Unknown-thru calibration: limits and scaling

Problem. Two wafer probes at right angles are joined by a bent line, the thru, whose S-parameters are unknown. Each port has had a one-port calibration. Find the remaining error term, the limits within which its sign can be fixed, and its sensitivity to noise and leakage. Evaluate at f = 40 GHz.

Conventions. All networks are linear and time-invariant, with time dependence exp(jωt) and ω = 2πf. Incident waves a and outgoing waves b refer to the same real impedance Z₀ at both ports. The cascade matrix is defined by (b₁, a₁)ᵀ = T(a₂, b₂)ᵀ. Written by rows,

T = (1/S₂₁) [[S₁₂S₂₁ − S₁₁S₂₂, S₁₁], [−S₂₂, 1]], so det T = S₁₂/S₂₁.

The raw scattering matrix M is corrected for the analyser's switch terms, and its cascade matrix is Tm. The one-port calibrations are free of error. Noise is absent until part (e), and leakage until part (f).

(a) The remaining unknown

The error box at port 1 has directivity e₀₀, source match e₁₁, and transmissions e₁₀ towards the probe and e₀₁ back. At port 2 the corresponding terms are e₃₃, e₂₂, e₂₃ and e₃₂. A reflection Γ at port 1 reads e₀₀ + t₁Γ/(1 − e₁₁Γ), with t₁ = e₁₀e₀₁. Three distinct known reflections therefore give e₀₀, e₁₁ and t₁. Likewise port 2 gives e₃₃, e₂₂ and t₂ = e₂₃e₃₂. Cascading the three networks yields

Tm = k A T B, with k = 1/(e₁₀e₃₂),
A = [[t₁ − e₀₀e₁₁, e₀₀], [−e₁₁, 1]],
B = [[t₂ − e₂₂e₃₃, e₂₂], [−e₃₃, 1]].

A reciprocal thru with S₁₂ = S₂₁ ≠ 0 has det T = 1. Taking determinants gives

k = ±√[det Tm/(det A det B)] = ±√[M₁₂/(M₂₁t₁t₂)].  (1)

The thru's loss, delay and mismatch have cancelled.

If κk is used in place of k, a corrected device has the matrix T/κ. Its S₂₁ is multiplied by κ and its S₁₂ divided by κ, while S₁₁ and S₂₂ are unchanged. The gain ratio |S₂₁/S₁₂| is multiplied by |κ|². The wrong root, κ = −1, turns both transmission phases by π and changes no magnitude.

(b) Model and dimensionless groups

Model the thru at all frequencies as a line of impedance Z₀, length L, attenuation constant α and delay τ = nL/c, where n is the effective index and c the speed of light. The bend is a shunt capacitance C at the midpoint, which transmits 2/(2 + jωCZ₀). The thru's transmission is then

S = exp(−αL − jωτ)/(1 + jp), with p = ωτb and τb = CZ₀/2.

Let τe be a rough estimate of the delay, and Δτ = τ − τe. The dimensional quantities enter through four groups: θ = ωτ, u = ωΔτ, p and αL. At fixed αL, scaling all three times by one factor and f by its inverse leaves every group unchanged.

The bend adds the phase lag arctan p:

• For p ≪ 1 the lag is p − p³/3 + …, so the bend acts as an extra delay τb.
• For p ≫ 1 it is π/2 − 1/p + …, so it saturates.

The crossover p = 1 lies at f = 1/(πCZ₀).

Take the assumed model values Z₀ = 50 Ω, L = 1 mm, n = 2.5, α = 0.05 Np/mm and C = 20 fF. All numbers below belong to this model. They give τ = 8.34 ps, τb = 0.500 ps, θ = 120.1° and p = 0.126. The bend's crossover is at 318 GHz, and the insertion loss −20 log₁₀|S| is 0.502 dB.

(c) Choosing the sign

The two roots of (1) give the corrected transmissions S and −S. Choose the one whose product with exp(jωτe) has a positive real part. The true product has the phase −Φ, where

Φ = u + arctan p,  (2)

so the choice is right when cos Φ > 0. The interval |Φ| < π/2 admits estimates within ±1/(4f) of the phase delay τ + (arctan p)/ω. Here that is 8.84 ps ± 6.25 ps.

Without a bend the condition reads |Δτ|/τ < π/(2θ). A short line, θ < π/2, needs no estimate, since τe = 0 serves. For a long line the permitted fractional error falls as 1/(fL). The crossover is the quarter wavelength c/(4nf) = 0.749 mm.

(d) The frequency at which the sign first fails

For Δτ > 0, Φ rises monotonically with frequency. Put r = τb/Δτ, so that p = ru. The first failure occurs at the frequency f* = u/(2πΔτ), where u solves

u + arctan(ru) = π/2, equivalently u tan u = 1/r.  (3)

For r ≪ 1, expanding the arctangent gives (1 + r)u − r³u³/3 + … = π/2. Hence u = π/[2(1 + r)] + π³r³/24 + …, and

f* ≈ 1/[4(Δτ + τb)].  (4)

For r ≫ 1, u is small and u² + u⁴/3 + … = 1/r. Hence u = [1 − 1/(6r) + …]/√r, and

f* ≈ [1 − 1/(6r)]/[2π√(τbΔτ)].  (5)

The leading terms u = π/2 and u = 1/√r cross at r = 4/π² = 0.405. Three estimates give:

τe (ps) | Φ at 40 GHz | r | f* from (3) (GHz) | limiting form (GHz)
0 | 127.2° | 0.0600 | 28.3 | 28.3, from (4)
6 | 40.8° | 0.214 | 88.4 | 88.1, from (4)
8 | 12.0° | 1.47 | 348 | 343, from (5)

At the working frequency the zero estimate selects the wrong root, and the other two select the right one.

The scaled failure frequency u = 2πf*Δτ leaves the plateau π/2 and falls as 1/√r once the bend outweighs the delay error, with the turn near r = 0.405. The plot shows the root of (3) against r = τb/Δτ, a single curve for all Δτ > 0, together with its limiting forms. The first two estimates lie to the left of the crossover, where (4) follows the root closely, while the third, at r = 1.47, lies nearer to 1/√r.

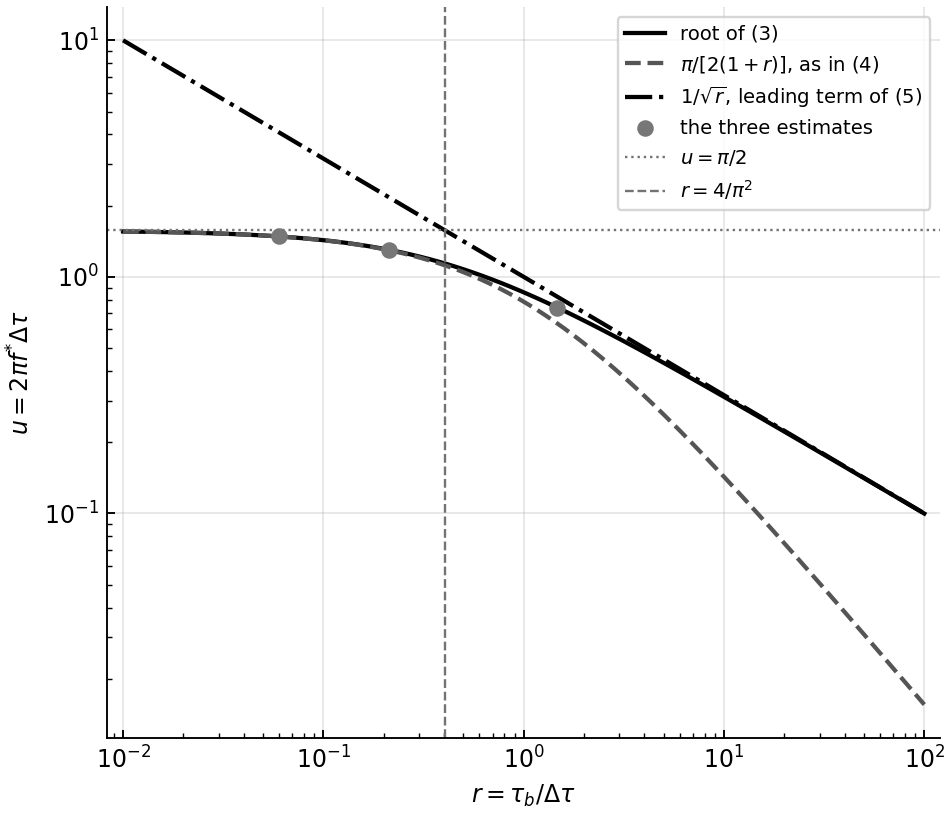

A sweep can pass f*. Start where the sign is right, and at each step keep the root whose product with exp(jωτe) is nearest in phase to the previous one. This succeeds if Φ changes by less than π/2 per step. By (2), |dΦ/dω| ≤ |Δτ| + τb, so steps smaller than 1/[4(|Δτ| + τb)] suffice. For τe = 0 this bound is 28.3 GHz.

(e) Loss and noise

Take e₁₁ = e₂₂ = 0, so that M₂₁ = e₁₀e₃₂S and M₁₂ = e₀₁e₂₃S. Let additive noise multiply these readings by 1 + z₂₁ and 1 + z₁₂. The z are independent circular Gaussian variables with zero mean and ⟨|z|²⟩ = 1/ρ. The signal-to-noise power ratio, taken equal in both directions, is ρ = ρ₀|S|², where ρ₀ is its value for |S| = 1. By (1),

κ² = (1 + z₁₂)/(1 + z₂₁).

The variance σ² of ln|κ| is therefore half the variance of ln|1 + z|.

For ρ ≫ 1, expand ln|1 + z| = Re(z − z²/2 + …). The series is asymptotic, since |z| > 1 has probability exp(−ρ). Circular symmetry removes the mean and the cross terms, and ⟨|z|⁴⟩ = 2/ρ². Thus

σ² = [1 + 1/(2ρ) + …]/(4ρ).  (6)

To leading order σ = 1/(2|S|√ρ₀), which grows as exp(αL)√(1 + p²).

For ρ ≪ 1, use w = ρ|1 + z|², for which σ² = Var(ln w)/8. With I₀ the modified Bessel function, w has the Rice power density

exp(−w − ρ) I₀(2√(ρw)) = exp(−w) [1 + ρ(w − 1) + ρ²(w² − 4w + 2)/4 + …].

Put y = ln w + γ, with γ Euler's constant. Integration term by term gives ⟨y⟩ = ρ + O(ρ²) and ⟨y²⟩ = π²/6 + ρ²/2 + O(ρ³). Hence

σ² = π²/48 − ρ²/16 + ….  (7)

With 1 Np = 8.686 dB, the magnitude scatter saturates at 3.94 dB. In this limit the phase of κ² is uniformly distributed, so the calibration is lost. The leading terms of (6) and (7) cross at ρ = 12/π².

For an assumed ρ₀ = 10⁶, the bent line gives a scatter of 0.00460 dB in a corrected |S₂₁|. By the leading term of (6), a scatter of 0.1 dB is reached at an insertion loss of 27.2 dB. The crossover lies at 59.2 dB.

(f) Leakage

Keep e₁₁ = e₂₂ = 0, omit the noise, and let leakage add g₂₁ and g₁₂ to the thru's forward and reverse transmissions. Then

κ² = (S + g₁₂)/(S + g₂₁).

Reciprocal leakage, g₁₂ = g₂₁, leaves k² unchanged. For unequal, nonzero terms and the right sign there are two regimes:

• For |S| much larger than both |g|, κ = 1 + (g₁₂ − g₂₁)/(2S) + ….
• For |S| much smaller than both, κ² = (g₁₂/g₂₁)[1 + S(1/g₁₂ − 1/g₂₁) + …], so the leakage sets the result.

The crossover spans the values of |S| between |g₂₁| and |g₁₂|. For assumed values g₂₁ = 0.001 and g₁₂ = 0.003, it spans insertion losses from 50.5 to 60.0 dB. The bent line lies in the first regime, with |κ − 1| = 0.00106.

In their strong-signal regimes the leakage error |κ − 1| and the noise scatter σ both scale as 1/|S|. Their ratio, |g₁₂ − g₂₁|√ρ₀, is independent of the thru's loss, and they are equal at |g₁₂ − g₂₁| = 1/√ρ₀. Here the ratio is 2.0, so leakage is the larger error.